# Logarithmic slope at the notch of the notch rate model

## Statement

Let $m$ be the relative concentration of dissolution inhibitor left in a positive-tone resist: $m=1$ before exposure and $m=0$ at full conversion. The notch model gives the development rate as

$$R(m)=R_{\max}\,(1-m)^n\,\frac{(a+1)(1-m)^N}{a+(1-m)^N},\qquad a=\frac{N+1}{N-1}\,(1-m_{\rm th})^N. \tag{1}$$

Its logarithmic slope with respect to conversion is

$$S(m)\equiv\frac{d\ln R}{d\ln(1-m)}=n+\frac{N\,a}{a+(1-m)^N}, \tag{2}$$

and at the notch, $m=m_{\rm th}$,

$$\boxed{S(m_{\rm th})=n+\frac{N+1}{2}} \tag{3}$$

The notch value does not depend on $m_{\rm th}$ or on $R_{\max}$. As conversion proceeds, $S$ falls strictly from the limit $n+N$ for $m\to1$ to the value $n+Na/(a+1)$ at $m=0$.

## Premises and conventions

1. The rate is given by (1), with $R_{\max}>0$, $n\ge 0$, $N>1$ and $0<m_{\rm th}<1$. These conditions make $a$ positive.
2. The residual rate $R_{\min}$ of unconverted resist is set to zero. A later section restores it.
3. The parameters $R_{\max}$, $n$, $N$ and $m_{\rm th}$ are constants. They do not vary with $m$ or with depth in the film.
4. The conversion is written $x=1-m$, with $0<x\le1$, and its notch value is $x_{\rm th}=1-m_{\rm th}$. The point $x=0$ is treated as a limit, because $\ln x$ is undefined there.
5. The slope is taken with respect to $\ln x$, so a positive $S$ means that the rate rises with conversion. Natural logarithms are used throughout.

At $x=1$ the fraction in (1) equals $(a+1)/(a+1)=1$. The factor $a+1$ therefore ensures that $R=R_{\max}$ at full conversion.

## Proof

### Step 1: the slope at any conversion

Every factor in (1) is positive for $0<x\le1$, so the logarithm may be taken factor by factor:

$$\ln R=\ln\!\big[R_{\max}(a+1)\big]+(n+N)\ln x-\ln\!\big(a+x^N\big). \tag{4}$$

The first term is constant. The second has the derivative $n+N$ with respect to $\ln x$. For the third, $d/d\ln x=x\,d/dx$ gives

$$\frac{d\ln(a+x^N)}{d\ln x}=\frac{x\cdot N x^{N-1}}{a+x^N}=\frac{N x^N}{a+x^N}.$$

Hence

$$S=n+N-\frac{N x^N}{a+x^N}=n+N\,\frac{a+x^N-x^N}{a+x^N}=n+\frac{N a}{a+x^N},$$

which is (2).

### Step 2: the direction of change and the end values

A second differentiation with respect to $\ln x$ gives

$$\frac{dS}{d\ln x}=-\frac{N a}{(a+x^N)^2}\,N x^N=-\frac{N^2 a\,x^N}{(a+x^N)^2}. \tag{5}$$

Since $a$, $x$ and $N$ are positive, the right-hand side is negative. The slope thus falls strictly as conversion rises.

For $x\to0$ the power $x^N$ vanishes, because $N>0$, and the fraction $a/(a+x^N)$ tends to 1. At $x=1$ the fraction is $a/(a+1)$. Therefore

$$\lim_{x\to0}S=n+N,\qquad S\big|_{x=1}=n+\frac{N a}{a+1}. \tag{6}$$

### Step 3: why $a$ has the form given in (1)

The notch factor is the part of the rate that multiplies $R_{\max}x^n$:

$$g(x)=\frac{(a+1)x^N}{a+x^N}.$$

The quotient rule gives

$$g'(x)=(a+1)\frac{N x^{N-1}(a+x^N)-x^N N x^{N-1}}{(a+x^N)^2}=\frac{(a+1)\,a N x^{N-1}}{(a+x^N)^2}.$$

Differentiating again and collecting terms over the common denominator $(a+x^N)^3$ gives

$$g''(x)=(a+1)aN x^{N-2}\,\frac{(N-1)(a+x^N)-2N x^N}{(a+x^N)^3}.$$

The numerator of the fraction simplifies to

$$(N-1)a-(N+1)x^N.$$

This expression decreases with $x$. It is positive below, and negative above, the point at which

$$x^N=\frac{N-1}{N+1}\,a. \tag{7}$$

Thus $g'$ rises up to this point and falls beyond it: the point is the inflection of $g$ and the place where $g$ is steepest on a linear conversion axis. Requiring it to lie at $x=x_{\rm th}$ and solving (7) for $a$ gives

$$a=\frac{N+1}{N-1}\,x_{\rm th}^N,$$

the relation in (1). The notch concentration $m_{\rm th}$ is therefore the inflection point of the notch factor.

### Step 4: the slope at the notch

Insert this $a$ into the fraction of (2) at $x=x_{\rm th}$. The common factor $x_{\rm th}^N$ cancels:

$$\frac{a}{a+x_{\rm th}^N}=\frac{\dfrac{N+1}{N-1}}{\dfrac{N+1}{N-1}+1}=\frac{N+1}{(N+1)+(N-1)}=\frac{N+1}{2N}. \tag{8}$$

Multiplication by $N$ and addition of $n$ give

$$S(m_{\rm th})=n+N\,\frac{N+1}{2N}=n+\frac{N+1}{2}.$$

This proves (3). The cancellation of $x_{\rm th}^N$ explains why the position of the notch does not enter. $\blacksquare$

## Consequences

### Rate and curvature at the notch

The complement of (8) is

$$\frac{x_{\rm th}^N}{a+x_{\rm th}^N}=1-\frac{N+1}{2N}=\frac{N-1}{2N}.$$

The rate at the notch is therefore

$$R(m_{\rm th})=R_{\max}\,x_{\rm th}^n\,(a+1)\,\frac{N-1}{2N}. \tag{9}$$

The product of the two fractions, inserted in (5), gives the change of slope at the notch:

$$\left.\frac{dS}{d\ln x}\right|_{\rm th}=-N^2\,\frac{N+1}{2N}\,\frac{N-1}{2N}=-\frac{N^2-1}{4}. \tag{10}$$

For a small logarithmic displacement $\eta=\ln(x/x_{\rm th})$, Taylor's theorem then yields

$$\ln\frac{R}{R(m_{\rm th})}=\left(n+\frac{N+1}{2}\right)\eta-\frac{N^2-1}{8}\,\eta^2+O(\eta^3). \tag{11}$$

The linear term is a local power law $R\propto(1-m)^{S(m_{\rm th})}$. The quadratic term is negative for either sign of $\eta$, so to this order the rate lies below that power law on both sides of the notch.

### The inflection belongs to the notch factor

For $n>0$ the full rate $R=R_{\max}x^n g$ has no inflection at $x_{\rm th}$. The product rule gives

$$\frac{R''}{R_{\max}}=x^n g''+2n x^{n-1}g'+n(n-1)x^{n-2}g.$$

At the notch $g''=0$. By (8), the logarithmic slope of $g$ there is $(N+1)/2$, so $g'=(N+1)g/(2x_{\rm th})$. Hence

$$R''(x_{\rm th})=\frac{n\,[(N+1)+(n-1)]}{x_{\rm th}^2}\,R(m_{\rm th})=\frac{n(n+N)}{x_{\rm th}^2}\,R(m_{\rm th})>0. \tag{12}$$

The rate is still steepening on the linear conversion axis at the notch, although its logarithmic slope is already falling. For $n=0$ the right-hand side vanishes and the two inflections coincide.

### Slope with respect to exposure dose

Suppose that, at a fixed point in the film, the inhibitor is converted by first-order exposure with a constant $C>0$ and a local dose $E$:

$$\frac{dm}{dE}=-Cm,\qquad m(0)=1,\qquad m=e^{-CE}.$$

Let no other process change $m$ before development. Then

$$\frac{d\ln(1-m)}{d\ln E}=\frac{E}{1-m}\left(-\frac{dm}{dE}\right)=\frac{CE\,m}{1-m}=-\frac{m\ln m}{1-m},$$

where the last equality uses $CE=-\ln m$. The chain rule gives the local dose slope at the notch:

$$\gamma_{\rm th}\equiv\left.\frac{d\ln R}{d\ln E}\right|_{\rm th}=\left(n+\frac{N+1}{2}\right)\frac{-m_{\rm th}\ln m_{\rm th}}{1-m_{\rm th}}. \tag{13}$$

For $0<m_{\rm th}<1$ the inequality $\ln(1/m_{\rm th})<1/m_{\rm th}-1$ shows that the last fraction is less than 1. The dose slope is therefore smaller than the conversion slope. Unlike (3), it depends on the position of the notch.

### Restoring the residual rate

Let the total rate be $R_*=R+R_{\min}$, with $R$ from (1) and a constant $R_{\min}>0$. Since $dR_*/d\ln x=dR/d\ln x=RS$,

$$S_*\equiv\frac{d\ln R_*}{d\ln x}=S\,\frac{R}{R+R_{\min}}. \tag{14}$$

The relative reduction of the slope is

$$\frac{S-S_*}{S}=\frac{R_{\min}}{R+R_{\min}}<\frac{R_{\min}}{R}.$$

Formula (3) thus holds at the notch to within a relative error smaller than $R_{\min}/R(m_{\rm th})$.

The limit at low conversion changes more strongly. Because $n+N>0$, the rate $R$ tends to zero for $x\to0$, and (14) gives $S_*\to0$. The limit $n+N$ in (6) therefore rests on the premise $R_{\min}=0$.

## Numerical illustration: a model fractionated novolac resist

Consider a model resist based on fractionated novolac resin, with its steep inhibition threshold represented by the notch factor. The assumed parameters are $R_{\max}=100$ nm/s, $n=1.5$, $N=12$, $m_{\rm th}=0.3$ and, where the residual rate is included, $R_{\min}=0.1$ nm/s. All results below belong to this model.

**Notch constant.** The notch conversion is $x_{\rm th}=0.70$, and (1) gives $a=0.0164$.

**Slope.** Formula (3) gives

$$S(m_{\rm th})=1.5+\frac{12+1}{2}=8.$$

With $R_{\min}=0$, the low-conversion limit is $n+N=13.5$ and the value at full conversion is $1.69$.

Each curve of $S(m)$ crosses the same level, $n+(N+1)/2=8$, at its own notch. The curves show (2) for three notch positions $m_{\rm th}$, with $n=1.5$, $N=12$ and $R_{\min}=0$ held fixed. Moving the notch shifts the fall of the slope along the $m$ axis but leaves the notch value unchanged.

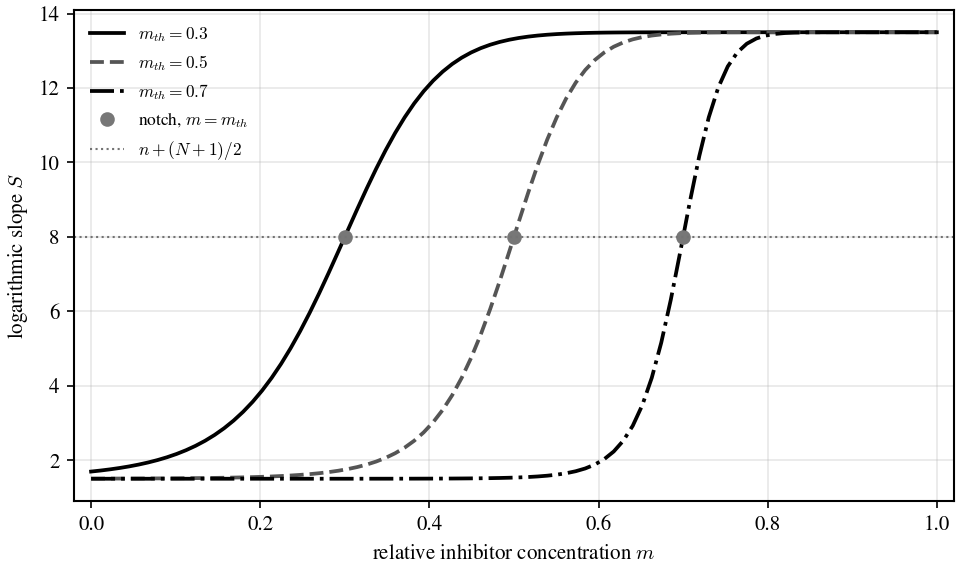

**Rates and slopes along the curve.** The second and third columns follow from (1) and (2), the last from (14).

| $m$ | $R$ (nm/s) | $S$, with $R_{\min}=0$ | $S_*$, with $R_{\min}$ included |
|---|---|---|---|
| 0.5 | 0.528 | 13.3 | 11.2 |
| 0.4 | 5.55 | 12.1 | 11.9 |
| 0.3 (notch) | 27.3 | 8 | 7.97 |
| 0.15 | 71.4 | 2.74 | 2.73 |
| 0 | 100 | 1.69 | 1.69 |

The third column falls from top to bottom, as (5) requires. In the last column the slope at $m=0.5$ is smaller than at $m=0.4$: the residual rate has begun to flatten the curve at low conversion.

**A small change of conversion.** Let $1-m$ rise from its notch value by the factor $1.02$, so that $\eta=\ln 1.02=0.0198$. With $R_{\min}=0$, the two terms of (11) predict a rate ratio of $1.1635$, and direct evaluation of (1) gives $1.1634$.

**Dose slope.** Under first-order exposure, (13) gives $\gamma_{\rm th}=4.13$ for $R_{\min}=0$. A small relative change of local dose at the notch therefore changes the development rate by 4.13 times that relative change, to first order.